# Hexagonal and rhombohedral axes: response to a changed parameter or convention

## Question

A model crystal has a rhombohedral lattice. Its hexagonal basis $(\mathbf a,\mathbf b,\mathbf c)$ is right-handed, with $|\mathbf a|=|\mathbf b|=a$, an angle of 120° between $\mathbf a$ and $\mathbf b$, and $\mathbf c$ perpendicular to both. The lengths are assumed: $a=$ 5 Å and $c=$ 13 Å. The rhombohedral basis (obverse setting) is

$$\mathbf a_r=\tfrac13(2\mathbf a+\mathbf b+\mathbf c),\quad \mathbf b_r=\tfrac13(-\mathbf a+\mathbf b+\mathbf c),\quad \mathbf c_r=\tfrac13(-\mathbf a-2\mathbf b+\mathbf c).$$

$R$ is the rotation by $+120°$ about $\mathbf c$, and $S$ is the twofold rotation about $\mathbf a$. A marked site has hexagonal coordinates $(x,0,\tfrac14)$ with $x=$ 0.3.

Each change below starts from this same initial state. Predict the sign and size of its effect by reasoning, then confirm the prediction by calculation.

- **A.** The length $c$ rises by 1 % at fixed $a$. What happens to the rhombohedral angle $\alpha$ and to the matrix of $R$?
- **B.** The vector $\mathbf a$ alone is lengthened by 1 %, in its own direction. What happens to the threefold symmetry and to the three rhombohedral edges?
- **C.** The site coordinate $x$ rises by 0.02. How do the rhombohedral coordinates respond?
- **D.** The crystal is turned by 180° about $\mathbf c$, while the hexagonal reference axes stay in place. What happens to the reflection with hexagonal indices $(1\,0\,1)$ in kinematic scattering?
- **E.** The action on functions is changed from $f(R^{-1}\mathbf r)$ to $f(R\mathbf r)$. What happens to phases, to products and to a selection rule?

## Key: the rules used

**Functions.** The active convention moves the function with the rotation:

$$(P_Rf)(\mathbf r)=f(R^{-1}\mathbf r).$$

The value formerly found at $\mathbf r_0$ is then found at $R\mathbf r_0$. For two operations,

$$(P_RP_Sf)(\mathbf r)=(P_Sf)(R^{-1}\mathbf r)=f(S^{-1}R^{-1}\mathbf r)=f((RS)^{-1}\mathbf r),$$

so $P_RP_S=P_{RS}$. The other choice, $(Q_Rf)(\mathbf r)=f(R\mathbf r)$, gives

$$(Q_RQ_Sf)(\mathbf r)=(Q_Sf)(R\mathbf r)=f(SR\mathbf r),$$

so $Q_RQ_S=Q_{SR}$. The order is reversed, and $Q$ is an antihomomorphism.

**Bases.** Basis vectors form a row and coordinates form a column $x$, so that $\mathbf r=(\mathbf a,\mathbf b,\mathbf c)x$. Let $(\mathbf a',\mathbf b',\mathbf c')=(\mathbf a,\mathbf b,\mathbf c)P$. The point $\mathbf r$ stays where it is, hence $(\mathbf a,\mathbf b,\mathbf c)x=(\mathbf a,\mathbf b,\mathbf c)Px'$ and

$$x'=P^{-1}x.$$

If $R$ sends $x$ to $Wx$, then in the new basis it sends $x'$ to $P^{-1}WPx'$. Therefore $W'=P^{-1}WP$.

**Metric.** The matrix $g$ holds the scalar products of the basis vectors. Scalar products are $x^Tgy$, and inserting $x=Px'$ gives $g'=P^TgP$. A linear map preserves all scalar products exactly when

$$W^TgW=g.$$

**Link between the conventions.** Let $F(x)$ be the coordinate expression of $f$. After a change of basis the same function reads $F'(x')=F(Px')$. If the basis itself is turned by $R$, then $P=W$ and $F'(x')=F(Wx')$. This passive expression has the form of $Q_Rf$, whereas the active rotation gives $F(W^{-1}x)$.

**Matrices of the setting.** The coefficients of the rhombohedral vectors are the columns of $P$:

$$P=\frac13\begin{pmatrix}2&-1&-1\\1&1&-2\\1&1&1\end{pmatrix},\qquad
P^{-1}=\begin{pmatrix}1&0&1\\-1&1&1\\0&-1&1\end{pmatrix}.$$

The columns of $P^{-1}$ state that $\mathbf a=\mathbf a_r-\mathbf b_r$, $\mathbf b=\mathbf b_r-\mathbf c_r$ and $\mathbf c=\mathbf a_r+\mathbf b_r+\mathbf c_r$. Since $\det P=\tfrac13$, the rhombohedral cell has one third of the hexagonal cell's volume.

The rotation $R$ sends $\mathbf a\to\mathbf b$, $\mathbf b\to-\mathbf a-\mathbf b$ and $\mathbf c\to\mathbf c$. In the two bases its matrices are

$$W=\begin{pmatrix}0&-1&0\\1&-1&0\\0&0&1\end{pmatrix},\qquad
W'=P^{-1}WP=\begin{pmatrix}0&0&1\\1&0&0\\0&1&0\end{pmatrix}.$$

The second matrix is the cyclic exchange $\mathbf a_r\to\mathbf b_r\to\mathbf c_r\to\mathbf a_r$.

## A. Longer $c$

**Reasoning.** The edges $\mathbf a_r$ and $\mathbf b_r$ have equal length $r$, and their difference is $\mathbf a$. They form an isosceles triangle with base $a$, so

$$\sin\frac{\alpha}{2}=\frac{a}{2r}.$$

A longer $c$ lengthens the edges while the base stays fixed. The angle $\alpha$ must fall.

For the size, note that each edge rises by $c/3$ along the axis and has an in-plane part of length $a/\sqrt3$. Thus $r^2=a^2/3+c^2/9$, and

$$\frac{dr}{r}=\frac{c^2}{c^2+3a^2}\,\frac{dc}{c}.$$

Differentiating the sine relation at fixed $a$ gives

$$d\alpha=-2\tan\frac{\alpha}{2}\,\frac{dr}{r}
=-\frac{6\tau^2}{(\tau^2+3)\sqrt{4\tau^2+3}}\,\frac{dc}{c},\qquad \tau=\frac ca,$$

where $\tan(\alpha/2)=3/\sqrt{4\tau^2+3}$ follows from the same triangle. The predicted change is −0.434°.

**Calculation.** The hexagonal metric is

$$g=a^2\begin{pmatrix}1&-\tfrac12&0\\-\tfrac12&1&0\\0&0&\tau^2\end{pmatrix}.$$

The product $P^TgP$ has diagonal elements $a^2/3+c^2/9$ and off-diagonal elements $c^2/9-a^2/6$. Their ratio is

$$\cos\alpha=\frac{2\tau^2-3}{2\tau^2+6}.$$

Before the change $\alpha=$ 57.389°, and afterwards $\alpha=$ 56.957°. The full change is −0.432°, with the predicted sign.

The matrices $W$ and $W'$ do not change, because neither contains $a$ or $c$. The relation $W^TgW=g$ holds for every $\tau>0$, so the threefold rotation survives.

## B. Longer $\mathbf a$ alone

**Reasoning.** The map $\mathbf a\to\mathbf b$ now sends a longer vector to a shorter one. It cannot be an isometry. With $s=1+\varepsilon$ for the stretch factor, the squared length lost by the image of $\mathbf a$ is $a^2(s^2-1)$, or $2\varepsilon a^2$ to first order.

The edges contain $\mathbf a$ with the coefficients $\tfrac23,-\tfrac13,-\tfrac13$. Their end points therefore shift by these fractions of $\varepsilon\mathbf a$. To first order an edge lengthens by its scalar product with the shift, divided by $r$. The scalar products of the three edges with $\mathbf a$ are $\tfrac12a^2$, $-\tfrac12a^2$ and $0$. Hence

$$\delta|\mathbf a_r|=\frac{\varepsilon a^2}{3r},\qquad
\delta|\mathbf b_r|=\frac{\varepsilon a^2}{6r},\qquad
\delta|\mathbf c_r|=0 .$$

The prediction is two increases in the ratio $2:1$ and no first-order change of the third edge.

**Calculation.** The stretched metric has $g_{11}=s^2a^2$ and $g_{12}=g_{21}=-sa^2/2$, with the other elements unchanged. Direct multiplication gives

$$W^TgW-g=a^2\begin{pmatrix}1-s^2&s-1&0\\s-1&s^2-s&0\\0&0&0\end{pmatrix}.$$

This vanishes for positive $s$ when $s=1$ and for no other value. In units of $a^2$, the first diagonal element is −2.01 % and the second is 1.01 %. The map that was a threefold rotation no longer preserves lengths.

The diagonal of $P^TgP$ gives the squared edges

$$\frac{a^2}{9}(4s^2-2s+1+\tau^2),\quad
\frac{a^2}{9}(s^2+s+1+\tau^2),\quad
\frac{a^2}{9}(s^2-2s+4+\tau^2).$$

The resulting length changes are 0.0161 Å, 0.00802 Å and 2.67 × 10⁻⁵ Å. The third comes from the term $\varepsilon^2a^2/9$ in the squared length, since $s^2-2s+4=3+\varepsilon^2$.

The edge $\mathbf a_r$ lengthens about twice as much as $\mathbf b_r$, while $\mathbf c_r$ barely changes. The figure shows the full length changes against the stretch $\varepsilon$ of $\mathbf a$, with $\mathbf b$, $\mathbf c$ and the direction of $\mathbf a$ held fixed, for initial lengths $a=$ 5 Å and $c=$ 13 Å. The curve for $\mathbf c_r$ leaves zero with no slope, as the missing first-order term requires.

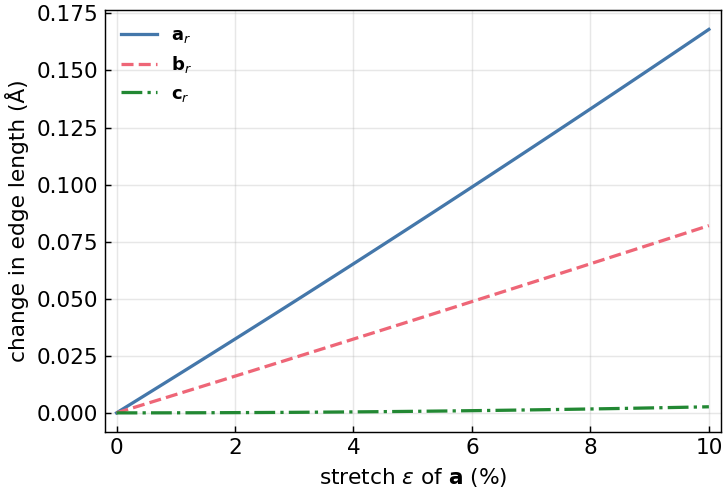

## C. Larger site coordinate

**Reasoning.** A rise of $x$ by $\delta$ moves the site by $\delta\mathbf a=\delta(\mathbf a_r-\mathbf b_r)$. The first rhombohedral coordinate must rise by $\delta$, the second must fall by $\delta$, and the third must stay fixed. The displacement has length $a\delta$.

**Calculation.** With $z=\tfrac14$,

$$x'=P^{-1}\begin{pmatrix}x\\0\\z\end{pmatrix}=\begin{pmatrix}x+z\\z-x\\z\end{pmatrix}.$$

The coordinates change from

(0.55, -0.05, 1/4) to (0.57, -0.07, 1/4).

The rhombohedral metric gives the squared displacement

$$\delta^2(g'_{11}-2g'_{12}+g'_{22})=a^2\delta^2,$$

so the site moves by 0.100 Å in either description.

**Check on the direction of the transformation.** Each rhombohedral vector has height $c/3$. A displacement therefore has height $c/3$ times the sum of its rhombohedral coordinates. The correct sum is $\delta-\delta+0=0$, as required for a move along $\mathbf a$. If $P$ were wrongly used in place of $P^{-1}$, the changes would be $\delta(\tfrac23,\tfrac13,\tfrac13)$. Their sum $\tfrac43\delta$ would imply a false shift of 0.116 Å along $\mathbf c$.

## D. Crystal turned by 180°

**Reasoning.** The hexagonal cell contains three lattice points. They can be taken as $n\mathbf a_r$ with $n=0,1,2$, up to hexagonal lattice vectors. For integer indices $(h\,k\,l)$, those lattice vectors leave the phase factors unchanged.

For $(1\,0\,1)$, the phase advance from one point to the next is initially $(2+1)/3=1$ full turn. The three contributions add. The half-turn about $\mathbf c$ reverses the $\mathbf a$ and $\mathbf b$ components of $\mathbf a_r$ and keeps its $\mathbf c$ component. The phase advance becomes $(-2+1)/3=-\tfrac13$ turn, and the three contributions cancel. The prediction is complete extinction.

**Calculation.** The amplitude of the hexagonal cell is the amplitude of one primitive cell multiplied by

$$L=\sum_{n=0}^{2}e^{2\pi i nq/3},$$

where $q=2h+k+l$ before the turn and $q=-2h-k+l$ after it. The sum equals 3 if $q$ is a multiple of 3 and vanishes for other integers. Modulo 3, the conditions for a nonzero sum are

$$-h+k+l=3m\ \text{(before)},\qquad h-k+l=3m\ \text{(after)},$$

with integer $m$. For $(1\,0\,1)$, $q$ changes from $3$ to $-1$. Thus $L$ changes from 3 to 0, and $|L|^2$ from 9 to 0. The extinction holds for any atomic arrangement in the primitive cell, because $L$ is a common factor.

The change of basis gives the same answer. The phase $hx$, with $h$ now denoting the row of indices, is independent of the basis, so $hx=hPx'$ and $h'=hP$. Initially $h'=(1,0,0)$. For the turned crystal the first two rows of $P$ change sign, and $h'=(-\tfrac13,\tfrac23,\tfrac23)$. These are not integers, so $(1\,0\,1)$ is not a reciprocal-lattice vector of the turned crystal.

Reflections for which both $l$ and $h-k$ are multiples of 3 satisfy both conditions. Their factor $L$ remains 3.

## E. Changed action on functions

**Reasoning.** Replacing $R^{-1}$ by $R$ turns the function in the opposite sense. A phase factor acquired under a rotation must become its complex conjugate. Products of operations that do not commute must come out in reversed order.

**Calculation for a phase.** Let $\omega=e^{2\pi i/3}$ and take $u=x+\omega y$ in hexagonal coordinates. This is the in-plane position as a complex number in units of $a$, with the real axis along $\mathbf a$. Since $W^{-1}$ sends $(x,y)$ to $(-x+y,-x)$,

$$P_Ru=-x+y-\omega x=\omega^2x+y=\omega^{-1}u,$$

where $1+\omega+\omega^2=0$ and $\omega^3=1$ were used. With $W$ itself,

$$Q_Ru=-y+\omega(x-y)=\omega x+\omega^2y=\omega u.$$

The phase changes from $-120°$ to $+120°$, and the modulus is unchanged.

**Calculation for a product.** In the hexagonal basis, $S$ has the matrix

$$W_S=\begin{pmatrix}1&-1&0\\0&-1&0\\0&0&-1\end{pmatrix}.$$

Multiplication gives

$$WW_S=\begin{pmatrix}0&1&0\\1&0&0\\0&0&-1\end{pmatrix},\qquad
W_SW=\begin{pmatrix}-1&0&0\\-1&1&0\\0&0&-1\end{pmatrix}.$$

The first is the twofold rotation about $\mathbf a+\mathbf b$, and the second is the twofold rotation about $\mathbf b$. Apply both conventions to the coordinate function $f(\mathbf r)=x$:

$$P_RP_Sf=y,\qquad Q_RQ_Sf=-x.$$

At the marked site the result changes from 0 to −0.300. The reversed order therefore alters a function value, in addition to the label of the product.

**Consequence for a selection rule.** Let $P_R\psi_m=\omega^{-m}\psi_m$ with integer $m$, and consider the convergent integral $I=\int\psi_m^*\,u\,\psi_n\,d^3r$ over all space. Rotating the integration variable leaves $I$ unchanged, so $I=\omega^{m-1-n}I$. A nonzero value requires $m-n-1$ to be a multiple of 3. Under the changed convention every phase is conjugated, and the relation becomes $I=\omega^{-(m-1-n)}I$. The condition is the same. The convention changes the individual phases but leaves the selection rule intact when it is applied to all three factors.

## Summary of responses

| Change | Sign or direction | Size |
|---|---|---|
| A: longer $c$ | $\alpha$ falls | −0.432° |
| B: longer $\mathbf a$ | $\mathbf a_r$ lengthens most; threefold symmetry is lost | 0.0161 Å for $\mathbf a_r$ |
| C: larger $x$ | first coordinate rises, second falls, third is fixed | 0.02 for each changed coordinate |
| D: half-turn of the crystal | $(1\,0\,1)$ vanishes | squared lattice factor from 9 to 0 |
| E: $f(R\mathbf r)$ | phase of $u$ reverses; product order reverses | from $-120°$ to $+120°$ |